\section*{Tooling factor and its drift with the emission exponent}

\textbf{Premises and conventions.}
\begin{itemize}
\item The source is a point at the origin. Polar angles are measured from its axis.
\item In an interval in which the exponent $n>-1$ is constant, the source emits the mass $M$ into the half space $0\le\theta<\pi/2$. The mass per solid angle is $A\cos^n\theta$. Thus $n$ belongs to emission per solid angle and contains no factor for the tilt of a receiver.
\item Atoms fly straight and stick where they land. The film density $\rho$ is the same on substrate and sensor.
\item The sensor reports the thickness on its own surface. The tooling factor is
\begin{equation}
T=\frac{\mbox{thickness on substrate}}{\mbox{thickness on sensor}} .
\end{equation}
\item The source point, the substrate and the sensor stay fixed. Substrate and sensor are small compared with their distances from the source. Neither shades the other.
\item $\ln$ is the natural logarithm.
\end{itemize}

\subsection*{Problem 1. Normalise the emission}
Express $A$ by $M$ and $n$.

\textbf{Solution.} The ring between $\theta$ and $\theta+d\theta$ has the solid angle $2\pi\sin\theta\,d\theta$. Integrate over the half space, with $v=\cos\theta$:
\begin{equation}
M=2\pi A\int_0^{\pi/2}\cos^n\theta\,\sin\theta\,d\theta
 =2\pi A\int_0^1 v^n\,dv=\frac{2\pi A}{n+1}.
\end{equation}
Hence
\begin{equation}
A=\frac{(n+1)M}{2\pi}.
\label{eq:norm}
\end{equation}
At fixed $M$, a larger $n$ raises the emission along the axis in proportion to $n+1$.

\subsection*{Problem 2. Thickness on a small receiver}
A small receiver lies at distance $r$ and polar angle $\theta$. Its normal makes the angle $\beta<\pi/2$ with the line to the source. Find the thickness $d$. Check the result by the mass collected on a flat disc of radius $ah$, centred on the axis at height $h$ and perpendicular to it.

\textbf{Solution.} An area $dS$ subtends the solid angle $dS\cos\beta/r^2$. It collects the mass $\rho d\,dS$, so
\begin{equation}
d=\frac{(n+1)M}{2\pi\rho}\,\frac{\cos^n\theta\,\cos\beta}{r^2}.
\label{eq:thick}
\end{equation}
For the disc, let $uh$ be the distance from the axis. Then
\begin{equation}
r=h\sqrt{1+u^2},\qquad \cos\theta=\cos\beta=\frac{1}{\sqrt{1+u^2}} .
\end{equation}
The ring area is $2\pi h^2u\,du$. The collected fraction is
\begin{equation}
\frac{M_{\rm disc}}{M}=\int_0^a\frac{(n+1)\,u\,du}{(1+u^2)^{(n+3)/2}}
=1-(1+a^2)^{-(n+1)/2}.
\end{equation}
It tends to 1 as $a\to\infty$: an infinite plane collects the whole emitted mass, as it must. The exponent $n+3$ is made up of $n$ from emission, 1 from tilt and 2 from distance.

\subsection*{Problem 3. Form the tooling factor}
The substrate is on the axis at distance $h$ and perpendicular to the axis. The sensor is at distance $L$ and angle $\theta$, and its normal points at the source. Find $T$. How does it change if the sensor is instead mounted parallel to the substrate?

\textbf{Solution.} Use (\ref{eq:thick}) twice. The substrate has polar angle 0 and $\beta=0$. The sensor has polar angle $\theta$ and $\beta=0$:
\begin{equation}
d_{\rm sub}=\frac{(n+1)M}{2\pi\rho h^2},\qquad
d_{\rm sen}=\frac{(n+1)M\cos^n\theta}{2\pi\rho L^2}.
\end{equation}
The common factor cancels:
\begin{equation}
T(n)=\left(\frac{L}{h}\right)^2\frac{1}{\cos^n\theta}.
\label{eq:tool}
\end{equation}
Neither $M$ nor $\rho$ remains. A change of the total emission rate at constant $n$ therefore leaves $T$ unchanged.

A sensor parallel to the substrate has $\beta=\theta$. Its thickness gains the factor $\cos\theta$, so the exponent in (\ref{eq:tool}) becomes $n+1$. The extra factor does not depend on $n$, and the relative drift of $T$ with $n$ is the same for both mountings.

\subsection*{Problem 4. Let the exponent change}
Find the relative change of $T$ for an infinitesimal change $dn$ and for a finite change $\Delta n$, with $0<\theta<\pi/2$.

\textbf{Solution.} Take the logarithm of (\ref{eq:tool}):
\begin{equation}
\ln T=2\ln\frac{L}{h}-n\ln\cos\theta .
\end{equation}
Define
\begin{equation}
\kappa=-\ln\cos\theta>0 .
\end{equation}
At fixed geometry,
\begin{equation}
\frac{dT}{T}=\kappa\,dn .
\label{eq:diff}
\end{equation}
Since $\kappa$ is independent of $n$, integration gives
\begin{equation}
\frac{T(n+\Delta n)}{T(n)}=e^{\kappa\Delta n}=\frac{1}{\cos^{\Delta n}\theta},
\qquad
\frac{\Delta T}{T(n)}=e^{\kappa\Delta n}-1 .
\label{eq:finite}
\end{equation}
The product $\kappa\Delta n$ is the first-order term of this shift. For $\Delta n>0$ it is too small, because
\begin{equation}
e^{\kappa\Delta n}-1-\kappa\Delta n=\sum_{k=2}^{\infty}\frac{(\kappa\Delta n)^k}{k!}>0 .
\end{equation}
Sign: a larger $n$ concentrates the emission on the axis. The substrate gains relative to the sensor, and $T$ rises.

\subsection*{Problem 5. Find the geometry without drift}
Move the substrate to polar angle $\varphi<\pi/2$ at distance $h$, facing the source. For which $\varphi$ does $T$ not depend on $n$?

\textbf{Solution.} From (\ref{eq:thick}),
\begin{equation}
T=\left(\frac{L}{h}\right)^2\left(\frac{\cos\varphi}{\cos\theta}\right)^n,
\qquad
\frac{d\ln T}{dn}=\ln\frac{\cos\varphi}{\cos\theta}.
\end{equation}
The derivative vanishes for $\varphi=\theta$. Substrate and sensor then see the same emission per solid angle at every $n$, and $T=(L/h)^2$. For an on-axis substrate, $\varphi=0$, this condition requires $\theta=0$. An off-axis sensor therefore has a drift.

\subsection*{Problem 6. Accumulate the drift over a run}
The exponent goes from $n_1$ to $n_2=n_1+\Delta n$ during one run, with $\Delta n>0$. Assume that it rises linearly with the sensor reading $s$, from $s=0$ to the final reading $S$. Find the film thickness $D$ on the axis and the constant tooling factor $\bar T$ that gives the same final thickness.

\textbf{Solution.} For each increment, $dD=T(n(s))\,ds$ with $n(s)=n_1+\Delta n\,s/S$. Write $T_1=T(n_1)$, $T_2=T(n_2)$, $x=\kappa\Delta n$ and $u=s/S$:
\begin{equation}
D=S\,T_1\int_0^1e^{xu}\,du=S\,T_1\,\frac{e^x-1}{x}.
\end{equation}
Since $T_1e^x=T_2$ and $x=\ln(T_2/T_1)$,
\begin{equation}
\bar T=\frac{D}{S}=\frac{T_2-T_1}{\ln(T_2/T_1)} .
\label{eq:mean}
\end{equation}
This is the logarithmic mean of the two end values.

Suppose the controller keeps $T_1$ and aims at the thickness $D_0$. It stops at $S=D_0/T_1$. The film then has the thickness
\begin{equation}
D=D_0\,\frac{e^x-1}{x}>D_0 .
\label{eq:over}
\end{equation}

\subsection*{Problem 7. Set a tolerance}
The tooling factor may rise by at most the fraction $\varepsilon>0$ above its calibrated value. Find the largest $\Delta n$ at given $\theta$, and the largest $\theta$ at given $\Delta n>0$.

\textbf{Solution.} By (\ref{eq:finite}) the condition is $\cos^{-\Delta n}\theta\le1+\varepsilon$. The left side rises with $\Delta n$ and with $\theta$. Equality gives the limits
\begin{equation}
\Delta n_{\max}=\frac{\ln(1+\varepsilon)}{\kappa},
\qquad
\theta_{\max}=\arccos\left[(1+\varepsilon)^{-1/\Delta n}\right].
\label{eq:tol}
\end{equation}
The distances $L$ and $h$ drop out. They scale $T$ but leave its relative drift unchanged.

\subsection*{Problem 8. Silver from an emptying crucible}
Silver is evaporated from a crucible. As the crucible empties, $n$ rises from 1.5 to 3. The fixed source point is placed at the centre of the crucible mouth. The sensor faces it at $\theta=35^\circ$ and $L=300$ mm. The substrate is on the axis at $h=400$ mm.

(a) Find $T$ at the start, at the middle exponent and at the end, with the shift from the start.

(b) The controller keeps the starting value and aims at 200 nm. Find the film thickness if the whole rise of $n$ falls within this run, linearly in the sensor reading as assumed in Problem 6. Find the tooling factor that corrects the run.

(c) For a tolerance of 2\% on $T$, find the allowed rise of $n$ between calibrations. Find also the largest sensor angle that would tolerate the whole rise without recalibration.

\textbf{Solution.} (a) The drift coefficient is
\begin{equation}
\kappa=-\ln\cos 35^\circ=0.199 .
\end{equation}
Equations (\ref{eq:tool}) and (\ref{eq:finite}) give the following values. The last column is the first-order term $\kappa\Delta n$, with $\Delta n$ counted from the start.

\begin{center}
\begin{tabular}{cccc}
$n$ & $T$ & shift (\%) & first order (\%)\\
\hline
1.5 & 0.759 & 0 & 0\\
2.25 & 0.881 & 16.1 & 15.0\\
3 & 1.02 & 34.9 & 29.9
\end{tabular}
\end{center}

Over the whole rise, the exponential form (\ref{eq:finite}) is the one to use. The first-order term misses 4.96 percentage points of the shift.

(b) The controller stops at the sensor reading
\begin{equation}
S=\frac{D_0}{T_1}=264\ \mbox{nm}.
\end{equation}
With (\ref{eq:mean}),
\begin{equation}
\bar T=0.884,\qquad D=\bar T S=233\ \mbox{nm}.
\end{equation}
The film is too thick by 16.6\%. This is less than the final shift of $T$, because the early part of the run was deposited at smaller $n$.

To correct the run, enter $\bar T$ in place of $T_1$. The stop reading becomes
\begin{equation}
S'=\frac{D_0}{\bar T}=226\ \mbox{nm},
\end{equation}
provided that the same rise of $n$ is spread linearly over this new reading.

(c) From (\ref{eq:tol}),
\begin{equation}
\Delta n_{\max}=0.0993,\qquad \theta_{\max}=9.29^\circ .
\end{equation}
The first value holds for the sensor at $35^\circ$, the second for the whole rise $\Delta n=1.50$. The given sensor angle exceeds $\theta_{\max}$, so this sensor needs recalibration, or a tooling factor that follows $n$ through (\ref{eq:tool}).

The plot below shows the relative rise of $T$ against the sensor angle $\theta$, for the fixed change of $n$ from 1.5 to 3, together with its first-order term. The exact curve crosses the tolerance of 2\% at $\theta_{\max}$ and climbs ever more steeply beyond it, reaching 34.9\% at the given sensor angle of $35^\circ$. The first-order term is close to it at small angles and falls behind as $\theta$ grows.

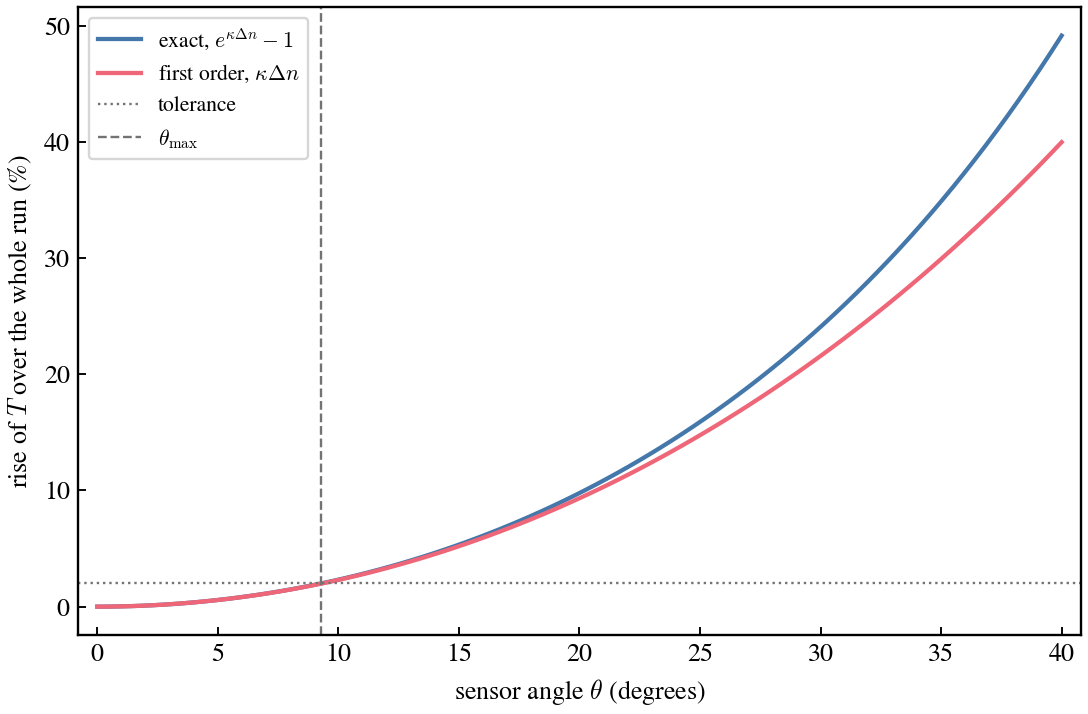

No property of silver enters these numbers except through the given range of $n$: the film density has cancelled in $T$.